CLUSTER-SITE APPROXIMATION: FREE ENERGY OF AN ORDERING ALLOY

**Statement**

A crystal has N sites, divided into n equal sublattices, and C species. Clusters of n sites, one on each sublattice, number ζ per site, with nζ > 1. The probability that a cluster carries the species α = (α₁, …, αₙ) is w(α), its energy is e(α), and xᵢ(A) is the fraction of sublattice i occupied by A. Energies and entropies are per site, k is the Boltzmann constant and β = 1/kT. In the cluster-site approximation

S/k = −ζ Σ w ln w + (nζ − 1) · (1/n) Σᵢ Σ_A xᵢ(A) ln xᵢ(A)

f = ζ Σ w e − TS.

With all sublattices alike, the second term of S/k is (nζ − 1) Σ x ln x. At a minimum with all w > 0, for chemical potentials μ_A,

w(α) = exp(−βe(α)) Πᵢ λᵢ(αᵢ) / Q
λᵢ(A) = xᵢ(A)^γ exp(βμ_A/(nζ)), γ = 1 − 1/(nζ)

and the grand potential ω = f − Σ_A μ_A x(A) equals −ζkT ln Q. Here x(A) is the mean of xᵢ(A) over the sublattices, and Q normalises w. The unknowns are n(C − 1) site fractions in place of Cⁿ − 1 cluster probabilities.

The problems below prove these statements and apply them to a Cu–Au prototype: an fcc model with nearest-neighbour bonds.

**Problem 1. The entropy**

Let the number of lattice arrangements be W = A(x) W_cl(w). Here W_cl counts assignments of species to ζN independent clusters, and the factor A, which repairs conflicts at shared sites, is assumed to depend on the site fractions alone. Show that S/k has the stated form.

*Solution.* Write sᵢ = −Σ_A xᵢ(A) ln xᵢ(A) and s̄ = (1/n) Σᵢ sᵢ. For large N, Stirling's formula gives

ln W_cl = −ζN Σ w ln w.

The sum of W over all w with the given site fractions must equal the number of ways to place the atoms on the sublattices, whose logarithm is N s̄. The number of terms grows only as a power of N, so the largest term fixes the logarithm of the sum per site.

At given site fractions, the entropy −Σ w ln w is largest for the product w = Πᵢ xᵢ(αᵢ), where it equals Σᵢ sᵢ = n s̄. Hence

ln A + ζN n s̄ = N s̄, so ln A = −(nζ − 1) N s̄.

Adding ln W_cl and dividing by N gives

S/k = −ζ Σ w ln w − (nζ − 1) s̄,

which is the stated entropy. For the product distribution it reduces to s̄, for every ζ.

**Problem 2. Counting bonds**

Clusters are called non-interfering when no two of them share a bond. Show that ζ = z/(2b) if every nearest-neighbour bond lies in one cluster, where z is the coordination number and b the number of bonds in a cluster. Evaluate ζ for pairs and for the fcc tetrahedron. Find the cluster energy that keeps the bond energy of the fcc crystal unchanged when ζ is adjusted.

*Solution.* Each site has z bonds and each bond has two ends, so there are z/2 bonds per site. The clusters supply ζb bonds per site. Equating the two gives ζ = z/(2b).

For pairs, b = 1 and ζ = z/2. With n = 2 and equivalent sites,

S/k = −(z/2) Σ w ln w + (z − 1) Σ x ln x,

which is the entropy of the quasichemical model.

In fcc, the neighbours of a site lie at (a/2)(±1, ±1, 0) and the permutations of this vector, where a is the cube edge. Thus z = 12. A tetrahedron has b = 6, so ζ = 1.

Divide fcc into four simple cubic sublattices. A site has four neighbours on each of the other three, so each of the six sublattice pairs has one bond per site. A tetrahedron contains one bond of each kind. The energy per site is therefore the average over w of the sum of the six bond energies in a tetrahedron. Since f contains ζ Σ w e, the required cluster energy is

e = (sum of the six bond energies)/ζ.

With this convention ζ can be adjusted while the energy of every arrangement stays fixed.

**Problem 3. Minimisation**

Derive the stated w, the value of ω and the number of unknowns.

*Solution.* Each xᵢ(A) is the sum of w(α) over clusters with αᵢ = A. At a minimum with all w > 0, the derivative of βω with respect to w(α), with a multiplier for Σ w = 1, vanishes:

ζ[βe(α) + ln w(α)] − (ζ − 1/n) Σᵢ ln xᵢ(αᵢ) − (β/n) Σᵢ μ(αᵢ) = constant.

Division by ζ gives

ln w(α) = −βe(α) + Σᵢ [γ ln xᵢ(αᵢ) + βμ(αᵢ)/(nζ)] − ln Q,

which is the product form. Insert this logarithm into the cluster part of βf:

ζ Σ w(βe + ln w) = (ζ − 1/n) Σᵢ Σ_A xᵢ(A) ln xᵢ(A) + β Σ_A μ_A x(A) − ζ ln Q.

The first term on the right cancels the site part of βf. The second cancels against −β Σ_A μ_A x(A) in βω. What remains is βω = −ζ ln Q.

At given T and μ, all w follow from the site fractions. Each sublattice has C − 1 independent fractions, which gives n(C − 1) unknowns. They are fixed by the same number of conditions, that the sublattice sums of w return xᵢ(A). For a binary alloy and a tetrahedron there are 4 unknowns in place of 15.

For pairs the site factors cancel in the ratio

w(AB) w(BA)/[w(AA) w(BB)] = exp{−β[e(AB) + e(BA) − e(AA) − e(BB)]},

the mass-action law of the quasichemical model.

**Problem 4. Convex hull of the prototype**

In the Cu–Au prototype each unlike nearest-neighbour bond has energy −v, with v > 0, and each like bond has energy zero. Let x be the Au fraction. Show that the ground-state hull has vertices at x = 0, 1/4, 1/2, 3/4 and 1, with energies 0, −3v, −4v, −3v and 0 per site, for every ζ.

*Solution.* A tetrahedron with j Au atoms has j(4 − j) unlike bonds. By Problem 2 its energy is e = −j(4 − j)v/ζ, so

E = −v Σ w j(4 − j), x = Σ w j/4.

ζ has cancelled. The point (x, E) is a weighted mean of the five points (j/4, −j(4 − j)v). The successive slopes between these points are −12v, −4v, 4v and 12v. They increase, so all five points are vertices of the lower hull.

The vertices are reached by real arrangements. Au on one sublattice gives the L1₂ structure at x = 1/4, Au on two gives L1₀ at x = 1/2, and Au on three gives L1₂ at x = 3/4. Each ordered vertex lies v below the chord joining its two neighbouring vertices.

**Problem 5. Stability of the disordered phase**

Let P be the fraction of unlike bonds in the disordered phase, and let y = exp(v/(ζkT)). Show that this phase is locally stable against a transfer of atoms between sublattices when

P < 8ζx(1 − x)/(4ζ − 1).

Show that for ζ = 1 this holds at every T > 0 and 0 < x < 1. Show that for ζ > 1 and x = 1/2 stability is lost at one temperature, given by

(ζ − 1)y⁴ = y³ + ζ.

*Solution.* Set σᵢ = +1 for Cu and −1 for Au, with mᵢ = ⟨σᵢ⟩. Minimise f over w at fixed mᵢ. The cluster part of βf becomes

ζ[Σᵢ hᵢmᵢ − ln Z], Z = Σ exp(−βe + Σᵢ hᵢσᵢ), mᵢ = ∂ ln Z/∂hᵢ.

The second-derivative matrix of the bracket with respect to mᵢ is the inverse of χᵢⱼ = ⟨σᵢσⱼ⟩ − mᵢmⱼ. In the disordered phase χ has diagonal elements 1 − m² and equal off-diagonal elements ⟨σσ′⟩ − m². For changes δmᵢ that sum to zero, its eigenvalue is

(1 − m²) − (⟨σσ′⟩ − m²) = 1 − ⟨σσ′⟩ = 2P.

The site part of βf contributes −(ζ − 1/4)/(1 − m²), with 1 − m² = 4x(1 − x). Stability requires

ζ/(2P) − (ζ − 1/4)/[4x(1 − x)] > 0,

which is the stated inequality.

For ζ = 1 the condition reads 6P < 16x(1 − x). At T > 0 all clusters have w > 0, so the energy −6Pv lies strictly above the hull of Problem 4. For x ≤ 1/4 this means 6P < 12x, and 12x ≤ 16x(1 − x) there. For 1/4 ≤ x ≤ 1/2 it means 6P < 2 + 4x, and

16x(1 − x) − (2 + 4x) = 2(1 − 2x)(4x − 1) ≥ 0.

Exchange of Cu and Au covers x > 1/2.

At x = 1/2 symmetry gives hᵢ = 0. Two clusters have weight 1, eight have weight y³ and six have weight y⁴. Thus

P = 2y³(1 + y)/(1 + 4y³ + 3y⁴)

P − 2ζ/(4ζ − 1) = 2[(ζ − 1)y⁴ − y³ − ζ]/[(4ζ − 1)(1 + 4y³ + 3y⁴)].

For ζ > 1 the polynomial in square brackets has one change of sign among its coefficients, hence one positive root by Descartes' rule. At y = 1 it equals −2, so the root lies above 1 and belongs to a positive temperature. The phase is stable above that temperature and unstable below it.

**Problem 6. The Cu–Au prototype with adjustable ζ**

Take an assumed bond parameter v = 60 meV. At x = 1/2 find the temperature T₀ at which L1₀ and the disordered phase have equal free energy, for ζ = 1 and for an assumed adjusted value ζ = 1.2. Other ordered phases are left out of the comparison. The results are those of the model.

*Solution.* Let sublattices 1 and 2 have m₁ = m₂ = m and sublattices 3 and 4 have m₃ = m₄ = −m, with m = tanh g. By symmetry the two chemical potentials are equal. Set both to zero, so that ω = f. The site fractions are exp(±g)/(2 cosh g), and Problem 3 gives

Q = Z(γg)/(2 cosh g)^(4γ), γ = 1 − 1/(4ζ)
Z(h) = 2 + 8y³ cosh 2h + y⁴(4 + 2 cosh 4h).

The site fractions are returned correctly if

(a) tanh g = [4y³ sinh 2h + 2y⁴ sinh 4h]/Z(h), h = γg.

The disordered phase is the solution g = 0. Since f = −ζkT ln Q, equal free energies require

(b) Z(γg) = Z(0) (cosh g)^(4γ).

Solve (a) for g > 0 at a trial y, then (b) for y at that g, and repeat until both hold. With the solution y₀,

T₀ = v/(ζk ln y₀).

The mean number of unlike bonds per site is

B = [24y³ cosh 2h + 4y⁴(4 + 2 cosh 4h)]/Z(h),

and the energy absorbed on disordering is L = v[B(γg) − B(0)].

| ζ | y₀ | m in L1₀ at T₀ | kT₀/v | T₀ (K) | L (meV per atom) |
|---|---|---|---|---|---|
| 1 | 3.93 | 0.983 | 0.731 | 509 | 13.8 |
| 1.2 | 2.63 | 0.954 | 0.862 | 600 | 16.8 |

In both rows L > 0. Along each phase d(βf)/dβ equals its energy, so L1₀ has the lower free energy just below T₀ and the disordered phase just above it. The change between them at T₀ is of first order, with m jumping to zero.

For ζ = 1 the disordered phase stays locally stable at every T > 0, by Problem 5. For ζ = 1.2 the equation of that problem gives y = 5.05, and local stability ends at 358 K, below T₀.

The adjustment from ζ = 1 to ζ = 1.2 raises T₀ by 91.2 K and leaves the hull energies unchanged. Conditions (a) and (b) contain only g, y and ζ, so kT₀/v depends on ζ but not on v. Once v has been set by the hull, ζ remains as the parameter that moves the transition temperature.

The plot below shows T₀ and the temperature at which the disordered phase loses local stability as functions of ζ, at x = 1/2 and v = 60 meV, with a horizontal line at the value of T₀ for ζ = 1. Both temperatures rise with ζ, and the stability limit stays below T₀ over the whole range shown.

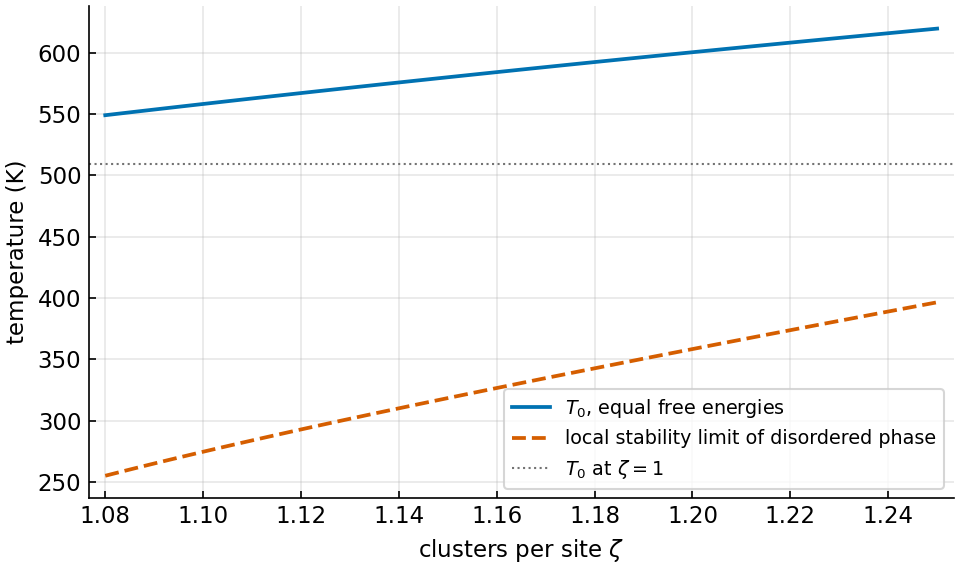

